# Dopant-number limit of cell threshold variability

**Lecturer:** Take a floating-gate NOR cell whose channel has width $W$ and length $L$, on a p-type body with mean boron density $N_a$. Each boron acceptor is ionised in the depleted region and carries charge $-q$, with $q>0$. The claim is that the random number and depth of these acceptors give the threshold, read at the control gate, a standard deviation

$$\sigma_C=\frac{q}{g\,C_{ox}}\sqrt{\frac{N_aW_d}{3WL}} .$$

Here $C_{ox}$ is the tunnel-oxide capacitance per unit area, $W_d$ is the depletion depth at threshold for the mean doping, and $g$ is the coupling ratio from control gate to floating gate.

**Student:** Before I accept a factor of 3, I want to know what "threshold" means here.

**Lecturer:** Let $x$ run from the oxide interface into the body, and let $\psi$ be the potential relative to the neutral body. Threshold is the gate bias at which the surface potential reaches a fixed value $\psi_s$. At that bias we neglect the inversion charge. From cell to cell the flat-band voltage $V_{FB}$, the floating-gate charge $Q_F$, the dimensions and the capacitances are all the same, so the dopants are the sole source of spread in the model.

**Student:** And the statistics?

**Lecturer:** The acceptors form a uniform Poisson process. Counts in separate volumes are independent, and each count has a variance equal to its mean. I write $A=WL$ and $\lambda=N_aAW_d$, the mean number of acceptors in the depleted box.

## First derivation: a moving depletion edge and independent slices

**Lecturer:** Smear the charge of each thin slice evenly over the area $A$, so that the acceptor density depends on depth alone. Call it $N(x)$, and let the depleted region end abruptly at $x=D$. The field vanishes at $D$, so Gauss's law gives the field at depth $x$ as

$$E(x)=\frac{q}{\varepsilon_s}\int_x^D N(x')\,dx' ,$$

where $\varepsilon_s$ is the permittivity of the semiconductor. Integrate over depth and exchange the order of the two integrals:

$$\psi_s=\int_0^D E\,dx=\frac{q}{\varepsilon_s}\int_0^D x\,N(x)\,dx .$$

The magnitude of the depletion charge per unit area is

$$Q=q\int_0^D N(x)\,dx .$$

For $N=N_a$ the first relation gives $\psi_s=qN_aW_d^2/(2\varepsilon_s)$, which fixes $W_d$.

**Student:** Then I can stop early. The box holds $\lambda$ acceptors on average, the count has standard deviation $\sqrt\lambda$, and the charge per area has standard deviation $q\sqrt\lambda/A$. There is no 3 in that.

**Lecturer:** That calculation freezes the edge at $W_d$. With a frozen edge, an extra acceptor changes $\int xN\,dx$ and therefore changes $\psi_s$. The cell would no longer be at threshold. Let the edge move instead. Put $N=N_a+n(x)$ and $D=W_d+\delta$, and keep first-order terms. Constant $\psi_s$ requires

$$\int_0^{W_d}x\,n(x)\,dx+N_aW_d\,\delta=0 .$$

**Student:** So an excess of acceptors pulls the edge towards the surface, and

$$\delta=-\frac{1}{N_aW_d}\int_0^{W_d}x\,n(x)\,dx .$$

**Lecturer:** Now put that displacement into the charge:

$$\delta Q=q\left[\int_0^{W_d}n\,dx+N_a\delta\right]=q\int_0^{W_d}\left(1-\frac{x}{W_d}\right)n(x)\,dx .$$

An acceptor at the interface counts in full. One at the mean edge counts for nothing, because the retreat of the edge uncovers as much less charge as the acceptor adds.

**Student:** The average of that weight is $1/2$. Should the variance not carry $1/2$, or perhaps its square, $1/4$?

**Lecturer:** Add variances slice by slice and see which average appears. A slice of thickness $dx$ contains $N_aA\,dx$ acceptors on average. Its excess count is $m=A\,n\,dx$, with variance $N_aA\,dx$. It contributes $q\,m(1-x/W_d)/A$ to $\delta Q$. A constant multiplying a random variable enters the variance squared, and independent slices add, so

$$\operatorname{Var}Q=\frac{q^2N_a}{A}\int_0^{W_d}\left(1-\frac{x}{W_d}\right)^2dx=\frac{q^2N_aW_d}{3A} .$$

**Student:** So it is the mean of the squared weight, $1/3$. The square of the mean weight would be $1/4$, and it would leave out the differences between depths.

**Lecturer:** Next comes the floating gate. Let $C_c$ be its capacitance to the control gate and $C_p$ its total capacitance to source, drain and body outside the channel area, all held at ground. Its charge is

$$Q_F=C_c(V_F-V_C)+C_pV_F+AC_{ox}(V_F-V_{FB}-\psi_s),$$

where $V_F$ and $V_C$ are the floating-gate and control-gate potentials. With no charge in the oxide, the last term equals $AQ$, hence

$$V_F=V_{FB}+\psi_s+\frac{Q}{C_{ox}},\qquad \delta V_F=\frac{\delta Q}{C_{ox}} .$$

**Student:** I object to the bookkeeping. The channel side is an oxide capacitance in series with a depletion capacitance. Why should the full $AC_{ox}$ enter the coupling ratio?

**Lecturer:** Because the two states we compare have the same surface potential. Vary the charge balance at fixed $Q_F$ and $\psi_s$:

$$0=C_c(\delta V_F-\delta V_C)+C_p\,\delta V_F+AC_{ox}\,\delta V_F .$$

The depletion capacitance describes how charge changes with $\psi_s$, and $\psi_s$ does not change here. Solving gives

$$\delta V_C=\frac{\delta V_F}{g},\qquad g=\frac{C_c}{C_c+C_p+AC_{ox}} .$$

This defines the coupling ratio in the claim. Combining the pieces,

$$\sigma_C=\frac{\sqrt{\operatorname{Var}Q}}{g\,C_{ox}}=\frac{q}{g\,C_{ox}}\sqrt{\frac{N_aW_d}{3WL}} .$$

**Student:** You dropped terms of second order in the fluctuation. What is the small parameter?

**Lecturer:** The relative displacement of the edge. From the expression for $\delta$, the same slice sum gives

$$\frac{\operatorname{Var}\delta}{W_d^2}=\frac{1}{N_a^2W_d^4}\,\frac{N_a}{A}\int_0^{W_d}x^2\,dx=\frac{1}{3\lambda} .$$

The linearisation is an expansion in a quantity whose standard deviation is $1/\sqrt{3\lambda}$.

## Second derivation: point ions, Green's identity and a random sum

**Student:** My main complaint is the smearing. An acceptor is a point, and you turned it into a sheet.

**Lecturer:** Then start again with points, and use neither the sheet formula nor the slices. Acceptors sit at positions $\mathbf r_i$ in the box $0<x<W_d$ of cross-section $A$. Let $\varphi$ be the potential at threshold minus the potential $\psi_0$ of the uniformly doped cell at threshold. In the box,

$$\nabla^2\varphi=\frac{q}{\varepsilon_s}\left[\sum_i\delta^3(\mathbf r-\mathbf r_i)-N_a\right].$$

**Student:** The surface potential now varies from place to place. Which value decides the threshold?

**Lecturer:** In this route the criterion is that the area average of the surface potential equals $\psi_s$. So the average of $\varphi$ over the plane $x=0$ is zero. On the side faces of the box we assume no normal field.

**Student:** And at the far plane? The edge of the depleted region is ragged.

**Lecturer:** Treat its local displacement $\delta$ as small. The potential and its gradient vanish at the true edge. Where the edge has moved outwards, the potential on the old plane $x=W_d$ is of order $qN_a\delta^2/(2\varepsilon_s)$. Where it has moved inwards, that potential is zero. To first order, then, $\varphi=0$ on $x=W_d$.

**Student:** Where the edge has moved inwards, part of the box is neutral again. Your equation for $\nabla^2\varphi$ is wrong in that sliver.

**Lecturer:** It is, and the next step shows why the error is of second order. Choose the auxiliary function

$$u(x)=1-\frac{x}{W_d},\qquad \nabla^2u=0,$$

and apply Green's second identity to the box:

$$\int\left(u\nabla^2\varphi-\varphi\nabla^2u\right)dV=\oint\left(u\,\partial_n\varphi-\varphi\,\partial_nu\right)dS .$$

The sliver has thickness $|\delta|$, and there $u$ is at most $|\delta|/W_d$. For the smooth background charge, the product is of second order. We apply the same linear response to the ions, with weight $u$ at each ion.

**Student:** Let me do the surfaces. On the side faces both normal derivatives vanish. On $x=W_d$ we have $u=0$ and $\varphi=0$. On $x=0$ the outward normal points along $-x$, so $\partial_nu=1/W_d$ is constant, and the term with $\varphi$ vanishes because its average is zero.

**Lecturer:** What remains is

$$\int u\,\nabla^2\varphi\,dV=-\int_{x=0}\partial_x\varphi\,dS .$$

Multiply by $\varepsilon_s$. The right side becomes the change in electric flux entering the semiconductor, which is $A\,\delta Q$ when $Q$ denotes the area-averaged flux density. The left side follows from the point charges:

$$A\,\delta Q=q\left[\sum_i u(x_i)-N_aA\int_0^{W_d}u\,dx\right]=q\left(S-\frac{\lambda}{2}\right),\qquad S=\sum_{i=1}^{K}u(x_i).$$

$K$ is the number of acceptors in the box.

**Student:** The lateral coordinates have disappeared.

**Lecturer:** They disappear because $u$ depends on depth alone. For an area-averaged criterion, two ions at the same depth have the same effect wherever they sit in the plane.

**Student:** Then I will try the statistics without slices. Given $K=k$, the acceptors of a uniform Poisson process have independent, uniformly distributed depths. So each $u_i$ is uniform between 0 and 1, with mean $1/2$ and variance $1/3-1/4=1/12$.

**Lecturer:** Continue with the law of total variance.

**Student:** For given $k$, the sum has mean $k/2$ and variance $k/12$. Since $K$ has mean $\lambda$ and variance $\lambda$,

$$\operatorname{Var}S=\operatorname{E}\!\left[\frac{K}{12}\right]+\operatorname{Var}\!\left[\frac{K}{2}\right]=\frac{\lambda}{12}+\frac{\lambda}{4}=\frac{\lambda}{3} .$$

The same $1/3$ has come out as a sum of two separate effects.

**Lecturer:** A quarter of the variance comes from where the acceptors sit in depth, and three quarters from how many there are. If the number in the box were the same in every cell and the depths stayed random, the variance of $S$ would be $\lambda/12$, and the spread would be half as large.

**Student:** I still need to reach the control gate. May I reuse the charge balance?

**Lecturer:** Use superposition instead. In the oxide the potential obeys Laplace's equation. With no normal field at its side faces, its area average is linear in depth. The mean oxide drop must therefore rise by $\delta Q/C_{ox}$, and with the mean surface potential fixed, this is the rise needed at the floating gate. Now regard the surface as an electrode at fixed potential. The floating gate is the middle node of a capacitive divider, with $C_c$ to the control gate and $C_p+AC_{ox}$ to fixed potentials. A control-gate step $\delta V_C$ moves it by $g\,\delta V_C$. Hence

$$\delta V_C=\frac{q}{g\,AC_{ox}}\left(S-\frac{\lambda}{2}\right).$$

**Student:** Taking the standard deviation and inserting $\lambda=N_aWLW_d$,

$$\sigma_C=\frac{q}{g\,WL\,C_{ox}}\sqrt{\frac{\lambda}{3}}=\frac{q}{g\,C_{ox}}\sqrt{\frac{N_aW_d}{3WL}} .$$

It agrees with the first route.

## A model cell

**Student:** Give me a size. Algebra does not tell me whether this is millivolts or volts.

**Lecturer:** Take a model of a 90 nm cell. The boron density is given; every other entry in this table is an assumed parameter of the model.

| Quantity | Value |
|---|---|
| boron density $N_a$ | 10¹⁸ cm$^{-3}$ |
| channel width $W$ | 90 nm |
| channel length $L$ | 90 nm |
| relative permittivity of the semiconductor | 12 |
| surface potential at threshold $\psi_s$ | 1 V |
| relative permittivity of the tunnel oxide | 4 |
| tunnel-oxide thickness | 9 nm |
| coupling ratio $g$ | 0.6 |

The relation $\psi_s=qN_aW_d^2/(2\varepsilon_s)$ gives $W_d=$ 36.4 nm. The depleted box then holds $\lambda=$ 295 acceptors on average. One extra acceptor at the interface shifts the control-gate threshold by $q/(gAC_{ox})=$ 8.38 mV. Multiplying by $\sqrt{\lambda/3}=$ 9.92 gives $\sigma_C=$ 83.1 mV.

**Student:** And my frozen edge?

**Lecturer:** It would give $\sqrt3$ times as much, 144 mV. The parameter of the linearisation, $1/\sqrt{3\lambda}$, is 0.0336 here.

**Student:** The formula has $\sqrt{N_a}$ in it. If I dope sixteen times more heavily, is the spread four times larger?

**Lecturer:** That would hold at fixed $W_d$. At fixed $\psi_s$ the depletion depth shrinks as $N_a^{-1/2}$. Substituting $W_d=\sqrt{2\varepsilon_s\psi_s/(qN_a)}$ gives

$$\sigma_C=\frac{\left(2\varepsilon_s\psi_s q^3N_a\right)^{1/4}}{g\,C_{ox}\sqrt{3WL}} .$$

Sixteen times the doping doubles the spread, if $\psi_s$, $g$, $C_{ox}$ and the area stay the same. Halving both $W$ and $L$ also doubles it, at fixed $N_a$, $\psi_s$, $g$ and $C_{ox}$.

Substituting the depletion depth at fixed $\psi_s$ turns the growth as $\sqrt{N_a}$ into growth as $N_a^{1/4}$, and the plot compares the two for the model cell, with $W=$ 90 nm, $L=$ 90 nm, $g=$ 0.6 and an oxide of 9 nm. One curve keeps $\psi_s$ at 1 V, the other keeps $W_d$ at 36.4 nm. They start together at the doping of the table, and at sixteen times that doping they reach 166 mV and 332 mV.

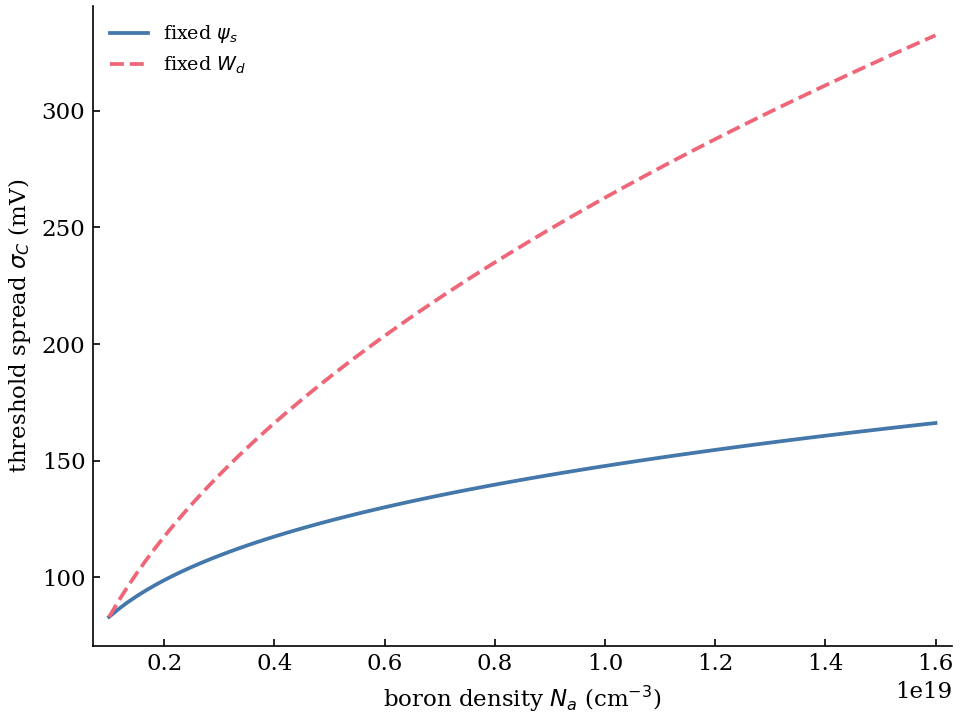

## What each route assumes

**Student:** Then let me separate the premises. Which belong to both routes?

**Lecturer:** These:

- The acceptors are singly ionised and follow a uniform Poisson process.
- The depleted region has an abrupt edge, and the inversion charge at threshold is neglected.
- The values of $\psi_s$, $V_{FB}$, $Q_F$, $g$, $C_{ox}$, $W$ and $L$ do not vary between cells.
- The oxide contains no charge, and the other electrodes stay at fixed potentials.
- The threshold shift is taken to first order in the dopant fluctuation.

**Student:** The first route adds that the charge in each slice is spread evenly over the channel area, so that the edge is one flat plane. From the statistics it needs uncorrelated slice counts, each with variance equal to its mean.

**Lecturer:** The second route keeps the ions as points and lets the edge be ragged. In exchange it assumes that the area-averaged surface potential sets the threshold, that no normal field crosses the side faces, and that the linear response of the edge applies to each ion. From the statistics it needs a total count with variance equal to its mean, and independent, uniform depths once that count is given.

**Student:** So the smearing in the first route and the area average in the second do the same work: each removes the lateral positions from the threshold.

**Lecturer:** Yes. Under either premise the weight is $1-x/W_d$, and its mean square is the $1/3$ under the root.